\section*{Inferring a bridging probability from a five-mask cut layer}

A cut layer is a set of features. Two features \emph{conflict} if they are too close to print on the same mask. The conflict graph has a vertex for each feature and an edge for each conflict. Each feature goes whole, without stitches, onto any one of $k$ masks. A conflict is \emph{unresolved} if both of its features share a mask, and $E_k(G)$ denotes the minimum number of unresolved conflicts of the graph $G$. Here $k=5$.

\subsection*{The problem}

Two test tiles each contain 12 clusters, with no conflicts between clusters. Each cluster of this model layer is built as follows.
\begin{itemize}
\item Three hubs conflict with one another.
\item A closed ring of $L$ small cuts surrounds them. Each ring cut conflicts with its two ring neighbours and with all three hubs.
\item Each hub has its own open row of 12 outer cuts. An outer cut conflicts with its hub and with the cuts one and two places away in its row.
\end{itemize}
Clusters are odd ($L=7$) or even ($L=8$), so a hub has 21 or 22 conflicts. Tile A has 2 odd clusters, tile B has 10, and the rest are even.

Both tiles are printed with a minimum number of unresolved conflicts, each placed between two ring neighbours. The model assumes that every such pair bridges with the same probability $q$, and that a tile is free of all other faults with probability $s$, the same for A and B. All these events are independent.

The following fractions of intact tiles are made for this exercise and rounded to three decimals:
\begin{equation}
Y_A=0.896,\qquad Y_B=0.698.
\label{data}
\end{equation}
Each has a standard uncertainty $\sigma=0.004$, rounding included, and the two errors are independent. Find $q$ and $s$ with their uncertainties.

\subsection*{Step 1: shrink the graph}

The fractions depend on the number of unresolved conflicts, so that number comes first.

\paragraph{Predict.} A feature $v$ has fewer than $k$ conflicts. What happens to $E_k$ if it is deleted?

\medskip
It stays the same. Take a best assignment of $G$ and delete $v$: no unresolved conflict is added, so $E_k(G-v)\le E_k(G)$. Conversely, take a best assignment of $G-v$ and put $v$ back. Its neighbours occupy at most $k-1$ masks, so a mask is free for $v$, and $E_k(G)\le E_k(G-v)$. Hence
\begin{equation}
E_k(G)=E_k(G-v)\qquad\text{if } \deg v<k .
\label{peel}
\end{equation}

The step can be repeated, with conflicts counted in the graph that remains. It stops at a graph, possibly empty, in which every feature has at least $k$ conflicts. This is the $k$-core, the largest subgraph with that property. Indeed, no core feature can be the first of the core to go, since it still has at least $k$ core neighbours; and whatever remains at the end has the property, so it lies in the core. The order of removal therefore does not matter. Solving the core and reinserting the other features in reverse order, each on a free mask, gives a best assignment of the whole layer.

\paragraph{Predict.} An outer cut in the middle of a row has five conflicts: one with its hub and four in the row. Does it survive?

\medskip
No. The end cut of the row has three conflicts and goes first. The next cut then becomes an end cut with at most three conflicts, and the whole row peels away. On reinsertion, the first cut has 4 free masks, the second 3, and each of the other ten has 2. For given hub masks, a row thus has
\begin{equation}
4\cdot 3\cdot 2^{10}=12288
\end{equation}
assignments without an unresolved conflict.

The hubs and the ring remain. A ring cut has $2+3=5$ conflicts and a hub has $L+2$, so nothing more can be removed: this is the 5-core. An odd cluster has shrunk from 46 features to 10.

\subsection*{Step 2: solve the core}

\paragraph{Predict.} How many conflicts stay unresolved for $L=7$, and how many for $L=8$?

\medskip
Without unresolved conflicts, the hubs use three different masks and leave two for the ring. The ring must then alternate between these two, which works for even $L$ and fails for odd $L$. An odd cluster therefore has at least one unresolved conflict. One is enough: alternate the two masks along the ring and accept one equal pair where it closes. So
\begin{equation}
E_5=\begin{cases}1,& L=7,\\ 0,& L=8.\end{cases}
\end{equation}
As clusters do not conflict with one another, their minima add. The tiles have $m_A=2$ and $m_B=10$ unresolved conflicts.

\subsection*{Step 3: invert the data}

A tile is intact if none of its $m$ unresolved pairs bridges and no other fault occurs. With $r=1-q$,
\begin{equation}
Y_A=s\,r^{m_A},\qquad Y_B=s\,r^{m_B}.
\label{model}
\end{equation}

\paragraph{Predict.} Which combination of the two fractions is free of $s$?

\medskip
Their ratio. Let $D=m_B-m_A=8$. Dividing the equations gives $r^{D}=Y_B/Y_A$, and eliminating $r$ gives $s$:
\begin{equation}
q=1-\left(\frac{Y_B}{Y_A}\right)^{1/D},\qquad
s=Y_A^{\,m_B/D}\,Y_B^{-m_A/D}.
\label{inverse}
\end{equation}
The data \eqref{data} yield $q=3.07\,\%$ and $s=0.954$.

\subsection*{Step 4: carry the errors through}

Write $a=\delta Y_A/Y_A$ and $b=\delta Y_B/Y_B$ for small relative errors. To first order, the logarithms of \eqref{inverse} give
\begin{equation}
\delta q=\frac{r}{D}\,(a-b),\qquad
\delta s=\frac{s}{D}\,(m_B a-m_A b).
\label{errors}
\end{equation}
The errors $a$ and $b$ are independent, with standard deviations $u_A=\sigma/Y_A$ and $u_B=\sigma/Y_B$. Squaring and averaging,
\begin{equation}
\sigma_q=\frac{r}{D}\sqrt{u_A^2+u_B^2},\qquad
\sigma_s=\frac{s}{D}\sqrt{m_B^2u_A^2+m_A^2u_B^2}.
\end{equation}
The results are
\begin{equation}
q=(3.07\pm 0.09)\,\%,\qquad
s=0.954\pm 0.005.
\end{equation}

\paragraph{Predict.} Are the errors of $q$ and $s$ independent, since those of the data are?

\medskip
No: $a$ enters both with a plus sign and $b$ enters both with a minus sign, so their contributions to the covariance are both positive. Multiplying the two expressions in \eqref{errors} and averaging gives
\begin{equation}
\operatorname{cov}(q,s)=\frac{rs}{D^2}\left(m_Bu_A^2+m_Au_B^2\right)>0 ,
\end{equation}
which corresponds to a correlation coefficient of 0.79. An overestimate of $q$ tends to come with an overestimate of $s$.

\subsection*{Step 5: use the result}

Tile C has six odd and six even clusters, and the same $q$ and $s$ apply. By Steps 1 and 2 it has 6 unresolved conflicts, midway between $m_A$ and $m_B$. Hence
\begin{equation}
Y_C=s\,r^{6}=\sqrt{Y_AY_B},\qquad
\sigma_C=\frac{Y_C}{2}\sqrt{u_A^2+u_B^2},
\end{equation}
and the predicted intact fraction is $0.791\pm0.003$.

\paragraph{Predict.} What happens to this uncertainty if $\sigma_q$ and $\sigma_s$ are combined as though they were independent?

\medskip
Since $\delta Y_C/Y_C=\delta s/s-6\,\delta q/r$, the positive covariance lowers the variance of $Y_C$. Leaving it out gives 0.006 instead of 0.003, which overstates the uncertainty. A prediction from the inferred parameters therefore needs their covariance as well as their two error bars.

The number $m$ of unresolved conflicts in a tile is varied from 0 to 12 in the plot of the uncertainty of the predicted intact fraction $s\,r^m$, with $q$, $s$ and their errors held at the values inferred from tiles A and B. The two curves start together at $m=0$, where $q$ plays no part, and then separate. With the covariance the uncertainty dips between the two measured tiles, near tile C, whereas without it the uncertainty is too large for every $m>0$.

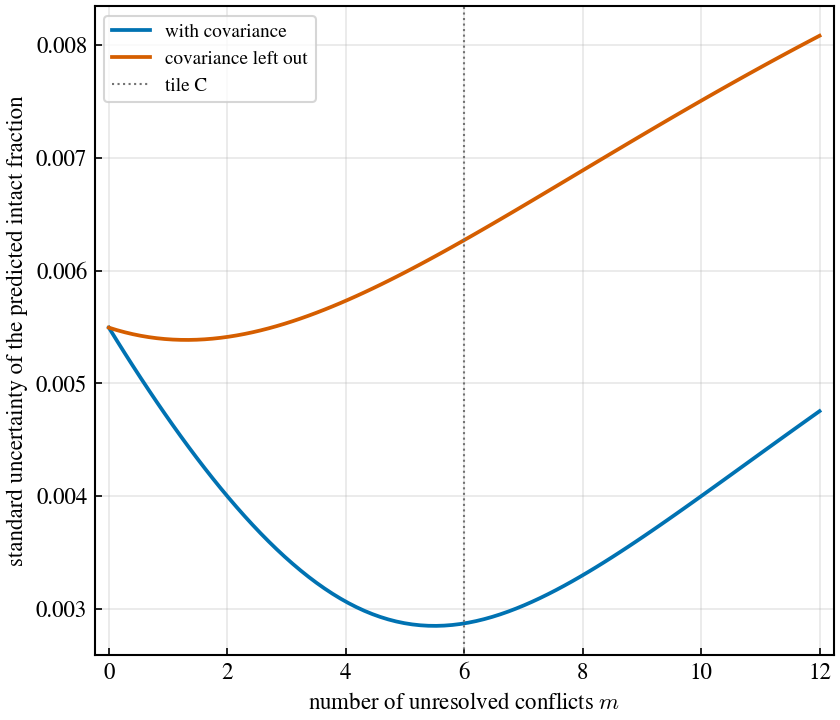

